\section*{Invariant quality factor of a two-state switching element}

\subsection*{Premises and conventions}

Signals are sinusoidal at one angular frequency $\omega=2\pi f$, with time dependence $e^{j\omega t}$. Voltages and currents are peak phasors, and an asterisk denotes the complex conjugate. The switching element is a linear one-port with two states, $k=1,2$, in which it has the finite impedances $Z_k=R_k+jX_k$, with $R_k>0$ and $Z_1\neq Z_2$. Its quality factor is defined as
\begin{equation}
Q=\frac{|Z_1-Z_2|}{\sqrt{R_1R_2}} .
\label{eq:def}
\end{equation}

An \emph{embedding} is a linear two-port, the same in both states, whose output port is terminated by the element. It is taken to have a chain matrix $T$:
\begin{equation}
\begin{pmatrix}V'\\ I'\end{pmatrix}
=T\begin{pmatrix}V\\ I\end{pmatrix},
\qquad
T=\begin{pmatrix}A&B\\ C&D\end{pmatrix}.
\label{eq:chain}
\end{equation}
Here $V'$ is the input voltage and $I'$ the current into the input port, while $V$ is the output voltage and $I$ the current out of the output port into the element. With these directions, reciprocity is the condition $AD-BC=1$. The powers entering the input and leaving the output are
\begin{equation}
P'=\tfrac12\,\mathrm{Re}(V'I'^*),\qquad P=\tfrac12\,\mathrm{Re}(VI^*).
\label{eq:power}
\end{equation}
The embedding is \emph{passive} if $P'\ge P$ for all $V$ and $I$, and \emph{lossless} if $P'=P$ for all $V$ and $I$. Its efficiency in state $k$ is $\eta_k=P/P'$, evaluated with the termination $Z_k$. Primes mark quantities at the input, so that $Q'$ is \eqref{eq:def} formed with the input impedances $Z_k'=R_k'+jX_k'$.

Reflection coefficients refer to a real impedance $Z_0>0$:
\begin{equation}
\Gamma_k=\frac{Z_k-Z_0}{Z_k+Z_0}.
\label{eq:gamma}
\end{equation}

\subsection*{Statement}

\textbf{1. Invariance.} A lossless reciprocal embedding leaves the quality factor unchanged, $Q'=Q$. More generally, a passive reciprocal embedding gives
\begin{equation}
Q'=Q\sqrt{\eta_1\eta_2}\le Q .
\label{eq:inv}
\end{equation}

\textbf{2. Reflection form.} For every choice of $Z_0$,
\begin{equation}
Q=\frac{2\,|\Gamma_1-\Gamma_2|}{\sqrt{(1-|\Gamma_1|^2)(1-|\Gamma_2|^2)}} .
\label{eq:refl}
\end{equation}

\textbf{3. Normal form.} There is a lossless reciprocal embedding for which $Z_1'=Z_0/\rho$ and $Z_2'=\rho Z_0$, that is, $\Gamma_1'=-g$ and $\Gamma_2'=+g$, where
\begin{equation}
\rho=\frac{Q+\sqrt{Q^2+4}}{2},\qquad g=\frac{\rho-1}{\rho+1}.
\label{eq:rho}
\end{equation}
One pair of impedances can be transformed into another by a lossless reciprocal embedding if and only if the two pairs have the same $Q$.

\textbf{4. Largest change of reflection.} Every passive reciprocal embedding obeys
\begin{equation}
|\Gamma_1'-\Gamma_2'|\le 2g ,
\label{eq:bound}
\end{equation}
and the normal form attains the bound.

\textbf{5. Least loss of a reflection phase bit.} Let a passive reciprocal embedding produce two reflection coefficients of equal magnitude $a$ whose phases differ by $\phi$, with $0<\phi\le\pi$. The loss in decibels, $L=-20\log_{10}a$, obeys
\begin{equation}
L\ge L_{\min}(\phi)=\frac{20}{\ln 10}\,
\mathrm{arsinh}\!\left(\frac{2\sin(\phi/2)}{Q}\right).
\label{eq:loss}
\end{equation}
For each such $\phi$ a lossless reciprocal embedding attains $L_{\min}$.

\subsection*{Proof of the invariance}

In state $k$ the element imposes $V=Z_kI$. Take $I\neq0$. Then \eqref{eq:chain} gives
\begin{equation}
V'=(AZ_k+B)\,I,\qquad I'=N_kI,\qquad N_k\equiv CZ_k+D .
\label{eq:terminated}
\end{equation}
The element absorbs $P=\tfrac12R_k|I|^2>0$. If $N_k$ were zero, $I'$ and hence $P'$ would vanish, contrary to passivity. Thus $N_k\neq0$, and the input impedance is finite:
\begin{equation}
Z_k'=\frac{AZ_k+B}{CZ_k+D}.
\label{eq:zin}
\end{equation}

The numerator of $Q'$ follows by subtraction over a common denominator. The terms $ACZ_1Z_2$ and $BD$ cancel, leaving
\begin{equation}
\begin{aligned}
Z_1'-Z_2'
&=\frac{(AZ_1+B)(CZ_2+D)-(AZ_2+B)(CZ_1+D)}{N_1N_2}\\
&=\frac{(AD-BC)(Z_1-Z_2)}{N_1N_2}
=\frac{Z_1-Z_2}{N_1N_2},
\end{aligned}
\label{eq:diff}
\end{equation}
where the last step uses reciprocity.

The denominator follows from the power balance. The input power is $P'=\tfrac12R_k'|I'|^2=\tfrac12R_k'|N_k|^2|I|^2$. Equating it to $P/\eta_k$ gives
\begin{equation}
R_k'=\frac{R_k}{\eta_k|N_k|^2}.
\label{eq:res}
\end{equation}
Passivity and $P>0$ imply $0<\eta_k\le1$, so $R_k'>0$. The embedded element therefore satisfies the same premises as the bare one. Inserting \eqref{eq:diff} and \eqref{eq:res} into the definition,
\begin{equation}
Q'=\frac{|Z_1-Z_2|}{|N_1||N_2|}\,
\frac{|N_1||N_2|\sqrt{\eta_1\eta_2}}{\sqrt{R_1R_2}}
=Q\sqrt{\eta_1\eta_2}.
\end{equation}
This is \eqref{eq:inv}. A lossless embedding has $\eta_1=\eta_2=1$, and hence $Q'=Q$.

\subsection*{Proof of the reflection form}

Subtracting the two reflection coefficients \eqref{eq:gamma} gives
\begin{equation}
\Gamma_1-\Gamma_2=\frac{2Z_0\,(Z_1-Z_2)}{(Z_1+Z_0)(Z_2+Z_0)} .
\label{eq:gdiff}
\end{equation}
Because $Z_0$ is real, $|Z_k\pm Z_0|^2=(R_k\pm Z_0)^2+X_k^2$, and so
\begin{equation}
1-|\Gamma_k|^2=\frac{|Z_k+Z_0|^2-|Z_k-Z_0|^2}{|Z_k+Z_0|^2}
=\frac{4Z_0R_k}{|Z_k+Z_0|^2}.
\label{eq:gabs}
\end{equation}
In particular, $R_k>0$ is equivalent to $|\Gamma_k|<1$. When \eqref{eq:gdiff} and \eqref{eq:gabs} are inserted into the right side of \eqref{eq:refl}, the factor $|Z_1+Z_0||Z_2+Z_0|$ cancels and there remains
\begin{equation}
\frac{4Z_0|Z_1-Z_2|}{4Z_0\sqrt{R_1R_2}}=Q ,
\end{equation}
whatever the value of $Z_0$. The same algebra applies to the primed quantities.

\subsection*{Proof of the normal form}

Three two-ports suffice: a series reactance $X$, an ideal transformer of impedance ratio $m>0$, and a line of characteristic impedance $Z_0$ and electrical length $\theta$. Their chain matrices are, in this order,
\begin{equation}
\begin{pmatrix}1&jX\\0&1\end{pmatrix},\qquad
\begin{pmatrix}\sqrt m&0\\0&1/\sqrt m\end{pmatrix},\qquad
\begin{pmatrix}\cos\theta&jZ_0\sin\theta\\ (j/Z_0)\sin\theta&\cos\theta\end{pmatrix}.
\label{eq:blocks}
\end{equation}
Each has unit determinant. The first two leave $\mathrm{Re}(VI^*)$ unchanged and, by \eqref{eq:zin}, map $Z$ to $Z+jX$ and to $mZ$. For the line,
\begin{equation}
V'\pm Z_0I'=e^{\pm j\theta}\,(V\pm Z_0I).
\end{equation}
Since $4Z_0\,\mathrm{Re}(VI^*)=|V+Z_0I|^2-|V-Z_0I|^2$, the line is lossless too. Since $\Gamma=(V-Z_0I)/(V+Z_0I)$, it maps $\Gamma$ to $\Gamma e^{-2j\theta}$. A cascade of these two-ports is again reciprocal and lossless, because determinants multiply and the power is the same at every junction. The required cascade is built outward from the element in three steps.

(i) Add the series reactance $-X_1$, then a transformer with $m=Z_0/R_1$. State 1 becomes $Z_0$, with zero reflection. State 2 becomes $Z_0(Z_2-jX_1)/R_1$, with the reflection coefficient
\begin{equation}
\frac{Z_2-Z_1}{Z_2+Z_1^*}\equiv s\,e^{j\psi},\qquad s>0,\quad 0\le\psi<2\pi .
\label{eq:psi}
\end{equation}
Statements 1 and 2 give $Q=2s/\sqrt{1-s^2}$, so that $s=Q/\sqrt{Q^2+4}$.

(ii) Add a line with $\theta=\psi/2$. State 1 stays at $Z_0$, and the reflection coefficient of state 2 turns to the real value $s$. From \eqref{eq:rho}, $1/\rho=(\sqrt{Q^2+4}-Q)/2$, so the impedance of state 2 is now
\begin{equation}
Z_0\,\frac{1+s}{1-s}=Z_0\,\frac{\sqrt{Q^2+4}+Q}{\sqrt{Q^2+4}-Q}=\rho^2Z_0 .
\end{equation}

(iii) Add a transformer with $m=1/\rho$. The impedances become $Z_0/\rho$ and $\rho Z_0$, and \eqref{eq:gamma} gives the reflection coefficients $-g$ and $+g$. For this pair, \eqref{eq:def} and \eqref{eq:refl} read
\begin{equation}
Q=\rho-\frac1\rho=\frac{4g}{1-g^2}.
\label{eq:qg}
\end{equation}

Each matrix in \eqref{eq:blocks} has an inverse of the same kind, with parameter $-X$, $1/m$ or $2\pi-\theta$. Two pairs with equal $Q$ have the same normal form, so the cascade of the first pair, followed by the inverse cascade of the second, transforms the first pair into the second. Conversely, pairs related by a lossless reciprocal embedding have equal $Q$ by statement 1.

\subsection*{Proof of the two bounds}

Write $a_k=|\Gamma_k'|$ and $d=|\Gamma_1'-\Gamma_2'|$. The triangle inequality gives $d\le a_1+a_2<2$. Then
\begin{equation}
\sqrt{(1-a_1^2)(1-a_2^2)}\le1-\frac{a_1^2+a_2^2}{2}
\le1-\frac{(a_1+a_2)^2}{4}\le1-\frac{d^2}{4}.
\end{equation}
The first step is the inequality of the geometric and arithmetic means, the second follows from $(a_1-a_2)^2\ge0$, and the third from the triangle inequality. With \eqref{eq:inv} and \eqref{eq:refl},
\begin{equation}
Q\ge Q'\ge\frac{2d}{1-d^2/4}.
\end{equation}
The right side increases strictly on $0\le d<2$ and, by \eqref{eq:qg}, equals $Q$ at $d=2g$. Hence $d\le2g$, which is \eqref{eq:bound}. The normal form has $d=2g$.

For the phase bit, $d=a\,|1-e^{j\phi}|=2a\sin(\phi/2)$, and \eqref{eq:refl} becomes
\begin{equation}
Q'=\frac{4a\sin(\phi/2)}{1-a^2},
\qquad\text{or}\qquad
\sinh\!\left(\ln\frac1a\right)=\frac{1-a^2}{2a}=\frac{2\sin(\phi/2)}{Q'} .
\label{eq:bit}
\end{equation}
Since $L=(20/\ln10)\ln(1/a)$, $Q'\le Q$, and arsinh is increasing, \eqref{eq:loss} follows. To attain the bound, solve \eqref{eq:bit} for $a$ with $Q'=Q$. The solution lies between 0 and 1, so the reflection coefficients $a$ and $ae^{j\phi}$ belong to a pair of impedances with positive resistances and quality factor $Q$. By statement 3, a lossless reciprocal embedding transforms the element into this pair. For $\phi=\pi$, comparison with \eqref{eq:qg} gives $a=g$.

\subsection*{Illustration: an SOI n-MOSFET switch at 28 GHz}

A silicon-on-insulator n-MOSFET is modelled as a linear one-port between drain and source, with its state selected by the gate voltage. The on state is a resistance, and the off state is a capacitance in series with a resistance:
\begin{equation}
Z_1=R_{\mathrm{on}},\qquad Z_2=R_{\mathrm{off}}-\frac{j}{\omega C_{\mathrm{off}}}.
\end{equation}
The assumed parameters are $R_{\mathrm{on}}=5\,\Omega$, $R_{\mathrm{off}}=3\,\Omega$ and $C_{\mathrm{off}}=20$~fF, and all results below belong to this model. Definition \eqref{eq:def} gives
\begin{equation}
Q^2=\left(\frac{f_c}{f}\right)^2+\frac{(R_{\mathrm{on}}-R_{\mathrm{off}})^2}{R_{\mathrm{on}}R_{\mathrm{off}}},
\qquad
f_c=\frac{1}{2\pi C_{\mathrm{off}}\sqrt{R_{\mathrm{on}}R_{\mathrm{off}}}} .
\end{equation}
Here $f_c=2.05$~THz. At $f=28$~GHz the capacitive reactance has the magnitude $1/(\omega C_{\mathrm{off}})=284.2\,\Omega$, and $Q=73.38$. From \eqref{eq:rho}, $\rho=73.40$ and $g=0.9731$.

Take $Z_0=50\,\Omega$. Because $X_1=0$, step (i) needs no series reactance and consists of a transformer with $m=10.0$. Equation \eqref{eq:psi} fixes the line of step (ii) at $\theta=179.0^\circ$, and step (iii) is a transformer with $m=1/\rho$. The table lists the reflection coefficients obtained from \eqref{eq:zin} and \eqref{eq:gamma}, together with the quality factor recomputed from them by \eqref{eq:refl}.

\begin{center}
\begin{tabular}{lcccc}
\hline
Reference plane & $|\Gamma_1|$ & $|\Gamma_2|$ & $|\Gamma_1-\Gamma_2|$ & $Q$\\
\hline
Bare transistor & 0.81818 & 0.99640 & 1.7874 & 73.38\\
After step (ii) & 0 & 0.99963 & 0.9996 & 73.38\\
After step (iii) & 0.97312 & 0.97312 & 1.9462 & 73.38\\
\hline
\end{tabular}
\end{center}

The reflection coefficients change from plane to plane while $Q$ stays fixed, and the last row reaches the largest separation, $2g$. By \eqref{eq:loss}, the least loss of an equal-amplitude reflection phase bit built on this transistor is 0.237 dB for $\phi=\pi$ and 0.167 dB for $\phi=\pi/2$.

Now let the embedding begin with a series inductor that cancels the off-state reactance and has an assumed ratio of reactance to resistance of 20. Its resistance is $r=14.2\,\Omega$. The same current flows through inductor and transistor, so $\eta_k=R_k/(R_k+r)$, which gives $\eta_1=0.260$ and $\eta_2=0.174$. By \eqref{eq:inv} the quality factor falls to $Q'=15.6$. No further passive reciprocal network can raise it, and the least loss for $\phi=\pi$ rises to 1.11 dB.

The frequency $f$ is varied in the figure, which shows the least loss \eqref{eq:loss} at fixed $R_{\mathrm{on}}$, $R_{\mathrm{off}}$ and $C_{\mathrm{off}}$, with the inductor chosen at each frequency to cancel the off-state reactance at the same ratio of reactance to resistance, 20. With a lossless embedding, $Q\approx f_c/f$ and the least loss is nearly proportional to $f$ for both phase differences. With the inductor, $Q'$ approaches that ratio as the frequency is lowered, so the least loss for $\phi=\pi$ levels off at 0.867 dB, a limit set by the inductor alone.

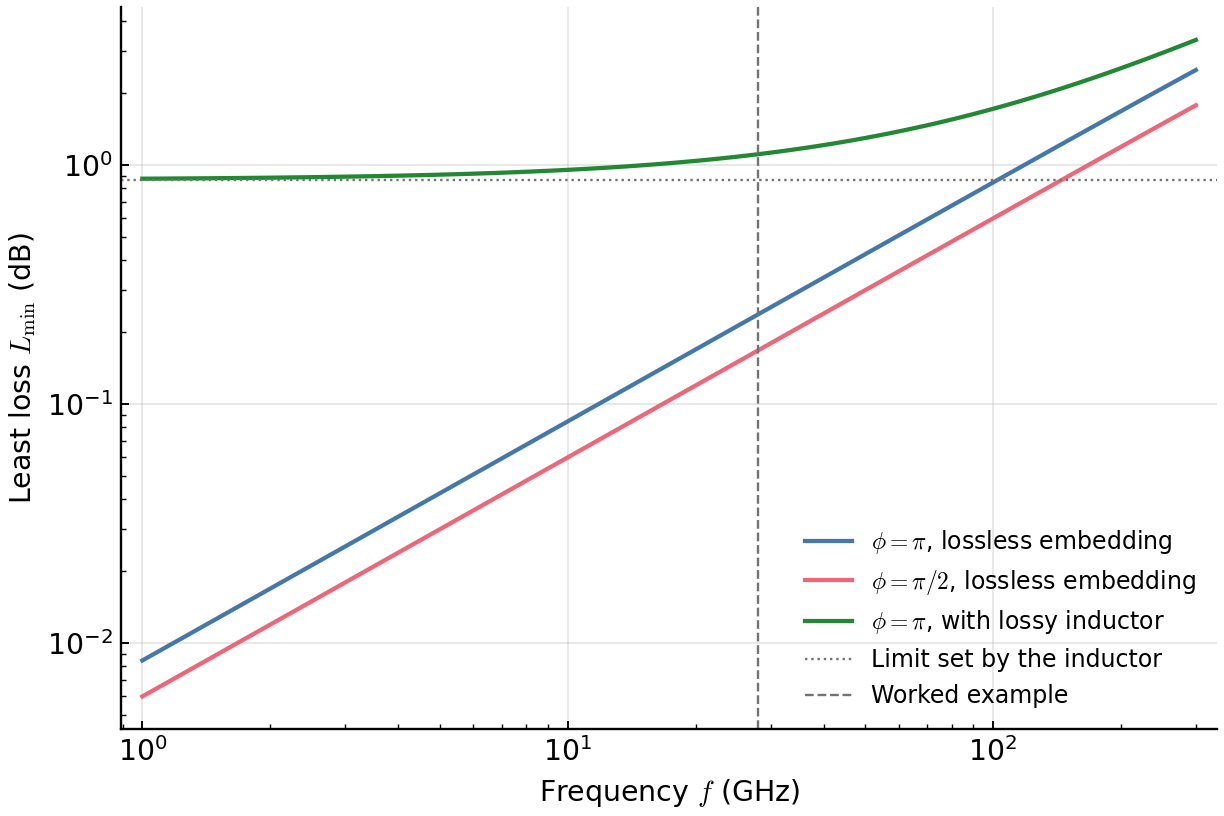

